\section*{Margin comments on the conductivity bounds for Gaussian barriers}

A medium has the local conductivity $\sigma(\mathbf r)=\sigma_0 e^{-\beta\phi(\mathbf r)}$ with $\beta=1/(k_BT)$ and a uniform $\sigma_0>0$. At each point the barrier energy $\phi$ is Gaussian with mean $\phi_0$ and standard deviation $s$. The result under comment is
\begin{equation}
\sigma_0 e^{-\beta\phi_0-\beta^2s^2/2}\;\le\;\sigma_{\rm eff}\;\le\;\sigma_0 e^{-\beta\phi_0+\beta^2s^2/2}.
\label{eq:claim}
\end{equation}
An overline denotes the mean over the volume of one sample, and angle brackets denote the mean over the ensemble of samples.

\paragraph{1. To ``effective conductivity''.}
The sample is a box of length $L$ along $x$, cross-section $A$ and volume $\Omega=AL$. The face $x=0$ is an electrode at potential $U>0$, the face $x=L$ is an electrode at potential $0$, and the side faces are insulating. The current is steady and obeys Ohm's law locally:
\begin{equation}
\mathbf j=-\sigma\nabla u,\qquad \nabla\cdot\mathbf j=0 .
\label{eq:ohm}
\end{equation}
If $I$ is the total current, the effective conductivity of this sample is defined by
\begin{equation}
\sigma_{\rm eff}=\frac{IL}{AU}.
\label{eq:def}
\end{equation}

A Gaussian variable has no finite upper or lower limit, so a positive minimum and a finite maximum of $\sigma$ need a premise. The box is therefore divided into a finite number $N$ of patches of equal volume, and $\phi$ is constant in each. With probability one all $N$ barrier energies are finite, and then $\sigma$ lies between two positive numbers throughout the sample. Across the face between two patches, $u$ and the normal component of $\mathbf j$ are continuous. When the divergence theorem is applied patch by patch, the contributions of the inner faces cancel and the outer surface remains.

\paragraph{2. To ``the dissipated power''.}
With the outward normal $\mathbf n$, equation \eqref{eq:ohm} gives
\begin{equation}
\int\sigma|\nabla u|^2\,dV=-\int\mathbf j\cdot\nabla u\,dV=-\oint u\,\mathbf j\cdot\mathbf n\,dS=UI .
\label{eq:power}
\end{equation}
The side faces contribute nothing because $\mathbf j\cdot\mathbf n=0$ there, and the electrode $x=L$ contributes nothing because $u=0$. At $x=0$ the outward normal points against the current, so the surface integral of $\mathbf j\cdot\mathbf n$ is $-I$. This fixes the sign.

\paragraph{3. To ``hence the upper bound''.}
Let $w$ be any continuous, piecewise smooth potential with the same electrode values as $u$. It need not conserve current. Write $w=u+v$, so that $v=0$ on both electrodes. Then
\begin{equation}
\int\sigma|\nabla w|^2dV=UI+2\int\sigma\nabla u\cdot\nabla v\,dV+\int\sigma|\nabla v|^2dV .
\label{eq:expand}
\end{equation}
The middle term equals $-2\oint v\,\mathbf j\cdot\mathbf n\,dS$. It vanishes because $v=0$ on the electrodes and $\mathbf j\cdot\mathbf n=0$ on the sides. The last term is not negative, so the power of a trial potential is at least $UI$.

The choice $w=U(1-x/L)$ has $|\nabla w|=U/L$. With $UI=U^2\sigma_{\rm eff}A/L$ from \eqref{eq:def}, it follows that
\begin{equation}
\frac{U^2A}{L}\,\sigma_{\rm eff}\le\frac{U^2}{L^2}\,\Omega\,\overline{\sigma},
\qquad\text{hence}\qquad \sigma_{\rm eff}\le\overline{\sigma}.
\label{eq:upper}
\end{equation}

\paragraph{4. To ``similarly the lower bound''.}
Here the trial quantity is a current density, and it need not derive from a potential. Let $\mathbf J$ be free of divergence, have no normal component on the sides and carry the same total current $I$. Write $\mathbf J=\mathbf j+\mathbf k$. The difference $\mathbf k$ is free of divergence and carries zero total current through each electrode. Then
\begin{equation}
\int\frac{|\mathbf J|^2}{\sigma}dV=UI+2\int\frac{\mathbf j\cdot\mathbf k}{\sigma}dV+\int\frac{|\mathbf k|^2}{\sigma}dV .
\label{eq:dual}
\end{equation}
Since $\mathbf j/\sigma=-\nabla u$, the middle term is $-2\oint u\,\mathbf k\cdot\mathbf n\,dS$. The potential is constant on each electrode and can be taken out of the integral there. The total current of $\mathbf k$ is zero, so the term vanishes.

The uniform current density of magnitude $I/A$ along $x$ is an admissible choice. With $UI=I^2L/(A\sigma_{\rm eff})$,
\begin{equation}
\frac{I^2L}{A\,\sigma_{\rm eff}}\le\frac{I^2}{A^2}\,\Omega\,\overline{1/\sigma},
\qquad\text{hence}\qquad \sigma_{\rm eff}\ge\frac{1}{\overline{1/\sigma}} .
\label{eq:lower}
\end{equation}
Both inequalities hold for each single sample. No statistics has entered so far.

\paragraph{5. To ``averaging over the disorder''.}
Inequalities \eqref{eq:upper} and \eqref{eq:lower} contain means over a volume, whereas \eqref{eq:claim} contains parameters of a probability distribution. There are two ways across.

The first concerns the mean over samples. Every patch has the same one-point distribution, so $\langle\overline\sigma\rangle=\langle\sigma\rangle$ and $\langle\overline{1/\sigma}\rangle=\langle1/\sigma\rangle$. Averaging \eqref{eq:upper} gives $\langle\sigma_{\rm eff}\rangle\le\langle\sigma\rangle$. Averaging the reciprocal form of \eqref{eq:lower} gives $\langle1/\sigma_{\rm eff}\rangle\le\langle1/\sigma\rangle$. The Cauchy--Schwarz inequality for a positive random variable $X$ reads $1=\langle X^{1/2}X^{-1/2}\rangle^2\le\langle X\rangle\langle1/X\rangle$. With $X=\sigma_{\rm eff}$ the chain closes:
\begin{equation}
\frac{1}{\langle1/\sigma\rangle}\le\frac{1}{\langle1/\sigma_{\rm eff}\rangle}\le\langle\sigma_{\rm eff}\rangle\le\langle\sigma\rangle .
\label{eq:ensemble}
\end{equation}
This holds for every $N$ and for any correlation between the patches.

The second concerns one large sample. If the patches are independent, the strong law of large numbers gives $\overline\sigma\to\langle\sigma\rangle$ and $\overline{1/\sigma}\to\langle1/\sigma\rangle$ as $N\to\infty$, with probability one. Its condition, finite means, is verified in the next comment. Every limit point of $\sigma_{\rm eff}$ then lies between $1/\langle1/\sigma\rangle$ and $\langle\sigma\rangle$.

\paragraph{6. To ``the Gaussian average gives''.}
Put $y=\phi-\phi_0$ and let $t$ be a real number. Completing the square in the exponent,
\begin{equation}
-\frac{y^2}{2s^2}-ty=-\frac{(y+ts^2)^2}{2s^2}+\frac{t^2s^2}{2},
\label{eq:square}
\end{equation}
leaves a normalised Gaussian whose centre is displaced by $-ts^2$. Therefore
\begin{equation}
\langle e^{-t\phi}\rangle=e^{-t\phi_0+t^2s^2/2}.
\label{eq:mgf}
\end{equation}
With $t=\beta$ this is $\langle\sigma\rangle/\sigma_0$. With $t=-\beta$ it is $\sigma_0\langle1/\sigma\rangle$:
\begin{equation}
\langle\sigma\rangle=\sigma_0e^{-\beta\phi_0+\beta^2s^2/2},\qquad
\frac1{\langle1/\sigma\rangle}=\sigma_0e^{-\beta\phi_0-\beta^2s^2/2}.
\label{eq:means}
\end{equation}
The quadratic term is positive in both averages. It changes sign in the lower bound because the second average is inverted. Inserting \eqref{eq:means} into \eqref{eq:ensemble} proves \eqref{eq:claim} for the mean over samples, and comment 5 proves it for the limit points of one large sample with independent patches. The ratio of the upper to the lower bound is $e^{\beta^2s^2}$, in which neither $\phi_0$ nor $\sigma_0$ appears.

The displaced centre shows which barriers determine each bound. The integrand of $\langle\sigma\rangle$ is centred at $\phi_0-\beta s^2$, that of $\langle1/\sigma\rangle$ at $\phi_0+\beta s^2$. Both have the width $s$.

\paragraph{7. To ``the bounds are attained''.}
Equality in \eqref{eq:upper} requires $\nabla v=0$, so the true field must be uniform. Current conservation then demands that $\sigma$ does not vary along $x$: the sample consists of uniform strands in parallel. Equality in \eqref{eq:lower} requires $\mathbf k=0$, so the true current density must be uniform. The field, proportional to $1/\sigma$ and directed along $x$, is a gradient when $\sigma$ depends on $x$ alone: the sample consists of layers in series.

Layers or strands of equal thickness with independent Gaussian barriers satisfy the premises of \eqref{eq:ensemble}. As their number grows, their conductivities tend to the two expressions in \eqref{eq:means}. The one-point distribution of $\phi$ by itself therefore permits no tighter bounds. The upper expression is the conductivity of parallel strands, and for another geometry it remains a bound until more is known.

\paragraph{8. To ``a film lies in between''.}
Let $\phi$ be constant through the thickness of a film, so that the problem is two-dimensional. The film is a square divided into equal square patches with independent barriers. Let $\mathsf R$ turn vectors in the plane by a quarter turn, and let $\mathbf E=-\nabla u$. Such a turn changes a field without curl into one without divergence, and the reverse. The fields
\begin{equation}
\mathbf E'=\mathsf R\,\mathbf j,\qquad \mathbf j'=\mathsf R\,\mathbf E=\frac{1}{\sigma}\,\mathbf E'
\label{eq:turn}
\end{equation}
thus solve the conduction problem for the local conductivity $1/\sigma$, up to units. Electrodes become insulating edges and insulating edges become electrodes. Voltage and current per thickness exchange their roles, so the conductivity of the reciprocal film, measured along $y$, is $1/\sigma_{\rm eff}$.

Set $\sigma_g=\sigma_0e^{-\beta\phi_0}$ and multiply the reciprocal conductivity by $\sigma_g^2$. The local value becomes
\begin{equation}
\frac{\sigma_g^2}{\sigma}=\sigma_0e^{-\beta\phi_0+\beta(\phi-\phi_0)},
\label{eq:mirror}
\end{equation}
which is the original film with $\phi-\phi_0$ reversed in sign. Its effective conductivity along $y$ is $\sigma_g^2/\sigma_{\rm eff}$. Independent Gaussian patches on a square have the same statistics after this reversal and after a quarter turn. Hence $\ln(\sigma_{\rm eff}/\sigma_g)$ and its negative have the same distribution. By \eqref{eq:upper} and \eqref{eq:lower} its magnitude is at most $\beta\max_i|\phi_i-\phi_0|$, which has a finite mean, so
\begin{equation}
\langle\ln\sigma_{\rm eff}\rangle=\ln\sigma_0-\beta\phi_0 .
\label{eq:film}
\end{equation}
If $\sigma_{\rm eff}$ tends to a nonrandom positive value as the film grows, the symmetry of the distribution makes that value $\sigma_g$, the geometric mean of the two bounds.

\paragraph{9. To ``the activation energy''.}
Let $\phi(\mathbf r)$ and $\sigma_0$ be independent of temperature for the moment. At fixed $U$ the power is $Q=U^2\sigma_{\rm eff}A/L=\int\sigma|\nabla u|^2dV$. Its derivative with respect to $\beta$ has one term from $\sigma$ and one from $u$. The second is $2\int\sigma\nabla u\cdot\nabla(\partial u/\partial\beta)\,dV$. It vanishes for the reason given below \eqref{eq:expand}, since the electrode potentials are fixed. What remains is
\begin{equation}
\varepsilon\equiv-\frac{\partial\ln\sigma_{\rm eff}}{\partial\beta}
=\frac{\int\phi\,\sigma|\nabla u|^2dV}{\int\sigma|\nabla u|^2dV}.
\label{eq:activation}
\end{equation}
The activation energy is the mean barrier weighted with the local Joule heat. In parallel strands the weight is proportional to $\sigma$, in series layers to $1/\sigma$. For many independent strands or layers the displaced Gaussians of comment 6 give
\begin{equation}
\varepsilon_{\rm parallel}=\phi_0-\beta s^2,\qquad
\varepsilon_{\rm series}=\phi_0+\beta s^2 .
\label{eq:slopes}
\end{equation}
These are the slopes of the two bounds. The inequalities restrict the value of $\sigma_{\rm eff}$ at each temperature, and they have not been shown to restrict its slope.

\paragraph{10. To ``$\sigma_0$'' in a polycrystalline film.}
For grain boundaries the prefactor follows from a model. Each patch contains many equal cubic grains of edge $\ell$, and all boundaries in a patch have the same barrier $\phi>0$. The grain interiors are equipotential, and their electrons have density $n$, an isotropic mass $m$ and a Maxwell velocity distribution. An electron that reaches a boundary crosses it if its kinetic energy along the normal exceeds $\phi$. The flux from one side is
\begin{equation}
n\int_{\sqrt{2\phi/m}}^{\infty}v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}dv
=n\sqrt{\frac{k_BT}{2\pi m}}\;e^{-\phi/(k_BT)} .
\label{eq:flux}
\end{equation}
In equilibrium the opposite fluxes cancel. A voltage $V_b$ across the boundary changes their ratio to $e^{qV_b/(k_BT)}$, where $q$ is the elementary charge. To first order in $V_b$, the net current density is the flux \eqref{eq:flux} times $q\,(qV_b/k_BT)$. One boundary is crossed per length $\ell$, so the mean field is $V_b/\ell$. The cubic symmetry of the grain array makes the conductivity a scalar. Thus
\begin{equation}
\sigma=\sigma_0e^{-\phi/(k_BT)},\qquad \sigma_0=\frac{q^2n\ell}{\sqrt{2\pi m k_BT}} .
\label{eq:prefactor}
\end{equation}
At a given temperature $\sigma_0$ is uniform, as \eqref{eq:claim} requires. Its factor $T^{-1/2}$ adds $-k_BT/2$ to the activation energies of comment 9.

\paragraph{11. To ``for example'': a model film of polycrystalline ZnO.}
The temperature is 300 K. The electron mass is 0.24 $m_e$ (compiled low-temperature value, Karazhanov 2005), and the model assumes that it also applies at this temperature and in all directions. Further assumed parameters are the electron density $n=$ 10¹⁷ cm$^{-3}$, the grain edge $\ell=$ 200 nm, the mean barrier $\phi_0=$ 0.2 eV and the spread $s=$ 0.04 eV. The patches are those of comment 8.

In Maxwell--Boltzmann statistics the occupation of a state is largest at the band edge, where it equals $n/N_c$ with $N_c=2(2\pi mk_BT/h^2)^{3/2}$. Here it is 0.034, below one twentieth. Equation \eqref{eq:prefactor} gives $\sigma_0=$ 68.1 S/cm, and $s/(k_BT)=$ 1.55. The bounds and the value from \eqref{eq:film} are
\begin{itemize}
\item lower bound: 0.00898 S/cm;
\item geometric mean over square films: 0.0297 S/cm;
\item upper bound: 0.0984 S/cm.
\end{itemize}
The bounds differ by a factor of 11.0. At fixed $\sigma_0$ their slopes correspond to 0.262 eV for the lower and 0.138 eV for the upper bound.

The two bounds coincide at $s=0$ and separate ever more steeply as the spread grows, symmetrically about the geometric mean on the logarithmic scale. The curves show the bounds and this mean against $s$ at 300 K, with $\phi_0=$ 0.2 eV and $\sigma_0=$ 68.1 S/cm held fixed. The vertical line marks the spread assumed for the model film, $s=$ 40 meV.

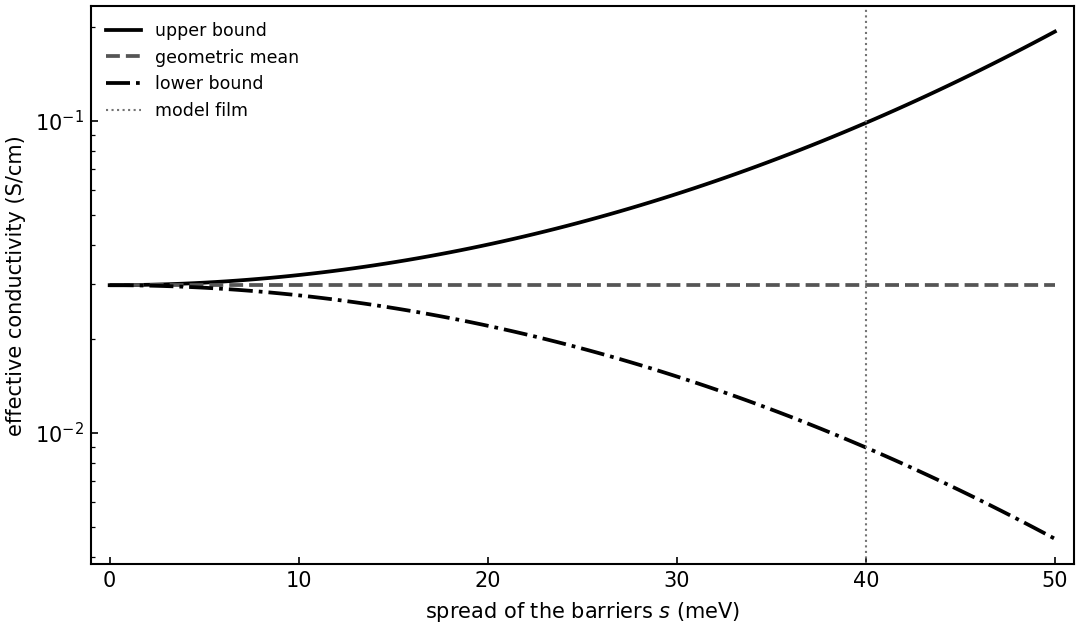

The Gaussian also assigns a probability to $\phi<0$, where \eqref{eq:flux} does not apply. By the displaced Gaussian of comment 6, this range supplies the fraction
\begin{equation}
\frac12\,{\rm erfc}\!\left(\frac{\phi_0-\beta s^2}{\sqrt2\,s}\right)
\label{eq:tail}
\end{equation}
of $\langle\sigma\rangle$, which is 2.8 × 10⁻⁴ here. If the conductivity is limited to $\sigma_0$ for $\phi<0$, the upper bound of the model falls by less than this fraction.